APPENDIX: INTERFEROMETRIC PHASE SHIFT OF AN UNDERDENSE PLASMA

Conventions

Fields vary in time as exp(−iωt), and physical fields are real parts. SI units are used. The electron charge is −e with e > 0, the electron mass is m, and the electron density is n. The vacuum wavelength is λ = 2πc/ω, and k = 2π/λ is the vacuum wavenumber. The symbol N stands for the complex refractive index. A phase shift δφ is the phase accumulated on the reference path minus the phase accumulated through the plasma, so a plasma that lowers Re N gives δφ > 0. Phases are in radians, and one fringe is 2π.

The plasma has no static magnetic field. Its electrons are cold and nonrelativistic, its ions are immobile, and the wave is weak enough for a linear response. Underdense means ω ≫ ω_p, where ω_p² = ne²/(ε₀m).

PROBLEM 1. Permittivity of a collisional electron gas

Electrons in a field E exp(−iωt) lose momentum at a constant rate ν. Find the relative permittivity ε of the plasma.

Solution. The equation of motion for the mean electron velocity is

m dv/dt = −eE exp(−iωt) − mνv.

With v = v₀ exp(−iωt) the derivative becomes a factor −iω, so m(ν − iω)v₀ = −eE and

v₀ = −eE/[m(ν − iω)].

The current density has the amplitude −nev₀ = σE, with the conductivity

σ = ne²/[m(ν − iω)].

In the Ampère–Maxwell law the conduction current and the vacuum displacement current add up to σE − iωε₀E. Setting this sum equal to −iωε₀εE gives ε = 1 + iσ/(ε₀ω). Since ν − iω = −i(ω + iν),

ε = 1 − ω_p²/[ω(ω + iν)].   (1)

For ν = 0 this is ε = 1 − ω_p²/ω². The permittivity is then real and smaller than 1, so the phase velocity in an underdense plasma exceeds c.

PROBLEM 2. Critical density and classical electron radius

The critical density n_c is the density at which the collisionless permittivity vanishes. Express n_c through λ and the classical electron radius r_e = e²/(4πε₀mc²), and rewrite equation (1) with it.

Solution. The permittivity 1 − ω_p²/ω² vanishes at ω_p = ω, hence

n_c = ε₀mω²/e².

Inserting ω = 2πc/λ gives n_c = 4π²ε₀mc²/(e²λ²). The definition of r_e means that ε₀mc²/e² = 1/(4πr_e), and therefore

n_c = π/(r_e λ²).   (2)

Since ω_p² is proportional to n, the ratio ω_p²/ω² equals n/n_c. With x = n/n_c and z = ν/ω, equation (1) reads

ε = 1 − x/(1 + iz).   (3)

The condition ω ≫ ω_p is thus the same as x ≪ 1. The constants give r_e = 2.82 × 10⁻¹⁵ m. For a wavelength of 10.6 µm, equation (2) gives n_c = 9.92 × 10¹⁸ cm⁻³.

PROBLEM 3. From the refractive index to the phase

A beam crosses a plasma whose permittivity varies smoothly along the path coordinate l. The field is transverse to the path, and both ends of the path lie in vacuum. Find the phase shift against an equal path in vacuum, to leading order in a short wavelength.

Solution. With N² = ε, the transverse field obeys

E″ + k²N²E = 0,

where a prime denotes d/dl. Take the trial function

E_t = N^(−1/2) exp(ik∫N dl).

Differentiating twice produces terms in k², in k and without k. The terms in k² give −k²N²E_t. The terms in k come from the varying amplitude and from the varying index, and they cancel, because 2N(N^(−1/2))′ = −N^(−1/2)N′. What remains is

E_t″ + k²N²E_t = [3N′²/(4N²) − N″/(2N)] E_t.

The bracket does not contain k. For a fixed profile N(l), its ratio to k²N² falls as λ² when the wavelength is shortened. The trial function is therefore the leading short-wavelength solution.

The prefactor N^(−1/2) equals 1 at both ends and adds nothing to the phase there. The phase through the plasma is k∫Re N dl, and that of the vacuum path is k∫dl. The shift is

δφ = k∫(1 − Re N) dl.   (4)

The imaginary part of N changes the amplitude and is taken up in Problem 5.

PROBLEM 4. The linear law and its first density correction

Let ν = 0 and n < n_c everywhere on the path. Expand equation (4) in n/n_c to second order and write the leading term in two equivalent forms.

Solution. Equation (3) gives N = √(1 − x), and the expansion about x = 0 is

1 − √(1 − x) = x/2 + x²/8 + …

The first term, put into equation (4), yields (k/2)∫(n/n_c) dl. With k = 2π/λ and equation (2),

δφ₁ = [π/(λn_c)] ∫n dl = r_e λ ∫n dl.   (5)

The shift measures the line-integrated electron density. One fringe corresponds to ∫n dl = 2π/(r_eλ), which is 2.10 × 10¹⁶ cm⁻² at 10.6 µm.

The second term adds (k/8)∫(n/n_c)² dl. Dividing it by δφ₁ gives the relative correction

Δ = ∫n² dl / (4n_c ∫n dl).   (6)

For a uniform plasma this is n/(4n_c). For any other profile n² ≤ n_max n, so Δ cannot exceed n_max/(4n_c).

The sign of the complete correction follows without a series. The identity

1 − √(1 − x) = x/[1 + √(1 − x)]

has a denominator below 2 for 0 < x < 1, so its value exceeds x/2. The linear law therefore gives less than the phase shift of equation (4), and a density obtained by inverting it is too high.

PROBLEM 5. Collisions: reduced shift and absorption

Let ν be uniform along the path. To first order in n, find the factor by which collisions multiply δφ₁. Find also the optical depth τ, defined by a transmitted intensity fraction exp(−τ).

Solution. To first order in x, equation (3) gives

N = 1 − x/[2(1 + iz)] = 1 − x(1 − iz)/[2(1 + z²)].

The real part yields

1 − Re N = (x/2)/(1 + z²).

Compared with the collisionless value x/2, the shift is multiplied by a constant factor:

δφ = r_e λ ∫n dl / (1 + ν²/ω²).   (7)

The imaginary part is Im N = xz/[2(1 + z²)]. It is positive, so the factor exp(ik∫N dl) decays along the path. The intensity goes as the square of the amplitude, and hence

τ = 2k∫Im N dl = k∫xz dl/(1 + z²).

The shift in equation (7) is k∫x dl/[2(1 + z²)]. The ratio of the two is

τ = 2(ν/ω) δφ.   (8)

For ν ≪ ω, collisions thus enter the phase through the square of ν/ω, and the absorption through its first power.

PROBLEM 6. Gas displaced by the arc

The reference reading is now taken with the arc off, when the path is filled with cold gas of number density n_g. When the arc burns, heavy particles of kinds j with densities n_j remain. Each particle has a real polarisability 4πε₀α, where α is a volume taken as independent of wavelength. It is α_g for a cold molecule and α_j for kind j. Find the total shift to first order in all densities, and show how two wavelengths separate the electrons from the gas.

Solution. A density n_g of polarisable particles adds 4πα_g n_g to ε. The local-field correction of the Lorentz–Lorenz law is of second order in density and drops out here. Since √(1 + u) = 1 + u/2 to first order, the index changes by 2πα_g n_g.

With the arc off, N = 1 + 2πα_g n_g. With the arc on, and with collisions left out,

N = 1 − n/(2n_c) + 2πΣα_j n_j.

The shift is k times the line integral of the difference:

δφ = r_e λ∫n dl + (4π²/λ)∫(α_g n_g − Σα_j n_j) dl.   (9)

Heating the gas at constant pressure thins it out, which lowers the index just as free electrons do. If the heavy particles left in the arc contribute less than the cold gas did, both terms are positive.

The electron term grows with λ and the gas term falls with λ. Comparing the two integrands, one free electron shifts the phase as much as the removal of r_eλ²/(4π²α_g) cold molecules.

Let δφ_a and δφ_b be the shifts at wavelengths λ_a and λ_b on the same path. The product λδφ contains the gas term without any factor of λ, so a difference removes it:

∫n dl = (λ_a δφ_a − λ_b δφ_b) / [r_e(λ_a² − λ_b²)].   (10)

PROBLEM 7. Chords through a parabolic column

An arc column has the electron density n(r) = n₀(1 − r²/a²) for r < a and zero outside. The change of slope at r = a is understood as rounded over a distance long compared with λ and short compared with a, and the integrals are taken in the limit of short rounding. For a chord at distance y from the axis, perpendicular to it, find the electron phase shift. Find the density correction on the central chord, and the deflection of the ray to first order in n₀/n_c.

Solution. The half-length of the chord is L = √(a² − y²). On it, r² = y² + l², so that

n = n₀(L² − l²)/a².

Integrating from −L to L gives ∫n dl = 4n₀L³/(3a²), and equation (5) becomes

δφ₁(y) = (4/3) r_e λ n₀ (a² − y²)^(3/2)/a².   (11)

On the central chord this is (4/3)r_eλn₀a.

For the density correction on that chord, put s = l/a. The integral of 1 − s² from −1 to 1 is 4/3, and that of (1 − s²)² is 16/15. Equation (6) then gives

Δ = (n₀/n_c)(16/15)/(4 · 4/3) = n₀/(5n_c).   (12)

The deflection follows from the tilt of the wavefront. The phase behind the column is a constant minus δφ₁(y), so the transverse wavenumber is −dδφ₁/dy. Dividing by k gives the angle, counted positive away from the axis:

θ = −(1/k) dδφ₁/dy = (2n₀/n_c) y√(a² − y²)/a².   (13)

Here equation (2) was used in the form r_eλ² = π/n_c. The column acts as a diverging lens. The function y√(a² − y²) is largest at y = a/√2, where it equals a²/2. The largest deflection is therefore

θ_max = n₀/n_c.   (14)

On the central chord θ = 0, as symmetry requires. Along any other chord the density gradient keeps pushing the ray outward, so the angle inside the column does not exceed its final value. With a path length of at most 2a, the sideways displacement inside the column stays below 2an₀/n_c to this order.

PROBLEM 8. A 10.6 µm laser through an atmospheric nitrogen arc

A laser beam of wavelength 10.6 µm crosses a nitrogen arc along the central chord. The pressure is one standard atmosphere, and the gas is at 300 K when the arc is off. The arc is a model column of the form used in Problem 7, with these assumed parameters:

– electron density on the axis n₀ = 10¹⁷ cm⁻³
– column radius a = 0.25 cm
– uniform electron collision frequency ν = 10¹² s⁻¹
– heavy-particle temperature nowhere below 5000 K inside the column
– polarisability volume of a cold molecule α_g = 2 Å³
– polarisability volume of each heavy particle in the arc between zero and α_g

Outside the column the gas stays at 300 K. Find the electron phase shift with its corrections, the absorption, the deflection due to the electrons alone and the gas term. Then find how well one and two wavelengths recover the line density.

Solution.

(a) Electron term. The critical density from Problem 2 gives n₀/n_c = 0.0101, so the column is underdense. The line density is (4/3)n₀a = 3.33 × 10¹⁶ cm⁻². Equation (5) gives

δφ₁ = r_e λ∫n dl = 9.96 rad, or 1.58 fringes.

(b) Corrections to it. By equation (12) the density correction raises the shift by the fraction n₀/(5n_c) = 0.00202. The laser frequency is ω = 1.78 × 10¹⁴ s⁻¹, so ν/ω = 0.00563, and collisions multiply the shift by 1/(1 + ν²/ω²), where ν²/ω² = 3.17 × 10⁻⁵. In this model the collisional correction is thus the smaller of the two. Together, without terms of higher order,

δφ_e = δφ₁(1 + n₀/(5n_c))/(1 + ν²/ω²) = 9.9765 rad.

Numerical integration of equation (4) with the full square root of equation (3) gives 9.9766 rad.

(c) Absorption and deflection. Equation (8), with the shift of equation (7), gives τ = 0.112, so the fraction exp(−τ) = 0.894 of the intensity is transmitted. The deflection due to the electrons alone is zero on the central chord and largest at y = a/√2, where it is 10.1 mrad. The sideways displacement that the electrons cause inside the column stays below 0.00504 cm, a fraction 0.0202 of the radius.

(d) Gas term. The ideal gas law gives n_g = p/(k_B T) = 2.45 × 10¹⁹ cm⁻³ for the cold gas. If the heavy particles in the arc contributed nothing, the second term of equation (9) would be

(4π²/λ) α_g n_g · 2a = 0.911 rad.

This is the upper bound. Inside the column the partial pressure of the heavy particles is at most p, so their density is at most n_g times the ratio of 300 K to 5000 K. Giving each of them the full α_g yields the lower bound, 0.856 rad. The expected reading is the sum of δφ_e and the gas term, between 10.8 and 10.9 rad.

At this wavelength one electron counts as much as the removal of 4010 cold molecules. The cold gas is nevertheless so much denser than the electrons that its removal matters more here than the corrections in (b). Leaving out the gas term alone would make the inferred line density too high by between 8.60 and 9.15 percent.

(e) Two wavelengths. Let a second beam of 5.30 µm follow the same chord. The gas term cancels in equation (10), whatever its value between the two bounds. The density correction does not cancel. Its contribution to λδφ is r_eλ²∫n dl · n₀/(5n_c), which grows as λ⁴ because 1/n_c grows as λ². Inserted into equation (10), it raises the result by the fraction

(n₀/(5n_c))(1 + λ_b²/λ_a²) = 0.00252,

where n_c belongs to the longer wavelength λ_a. Applying equation (10) to shifts computed from the full square root, with the gas term added, gives a line density of 3.3416 × 10¹⁶ cm⁻², against the model's 3.3333 × 10¹⁶ cm⁻². The remaining excess is 0.249 percent. For this model arc, the second wavelength thus removes the largest error of the single-wavelength reading and leaves the linear law r_eλ∫n dl with its small density correction.

At which wavelengths does the gas term outweigh the density correction, and where does it rival the electron term itself? The figure shows the linear electron term δφ₁, the upper bound of the gas term and the density correction δφ₁n₀/(5n_c) against wavelength for the central chord, with n₀ = 10¹⁷ cm⁻³, a = 0.25 cm and cold gas at 300 K and one standard atmosphere held fixed. The gas curve meets the electron term at 3.21 µm and the density correction at 27.5 µm; the laser line lies between these crossings, where the gas term is smaller than the electron term but larger than the density correction.

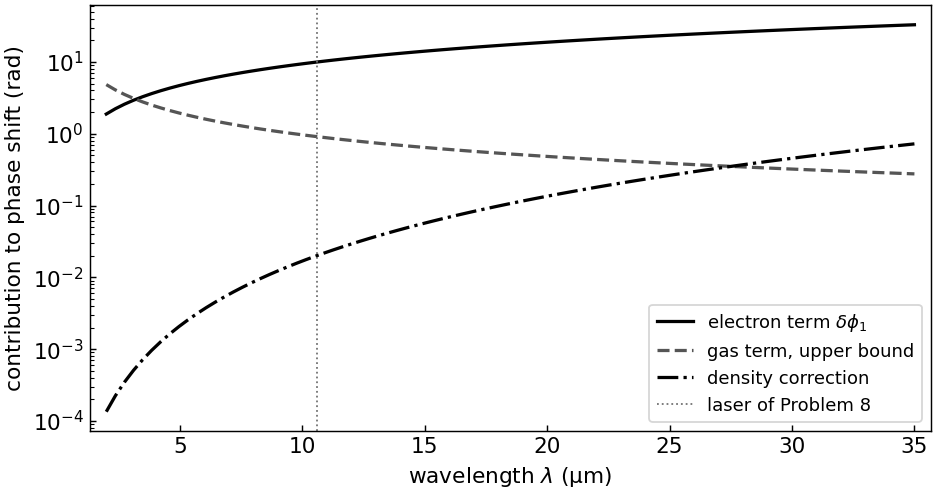

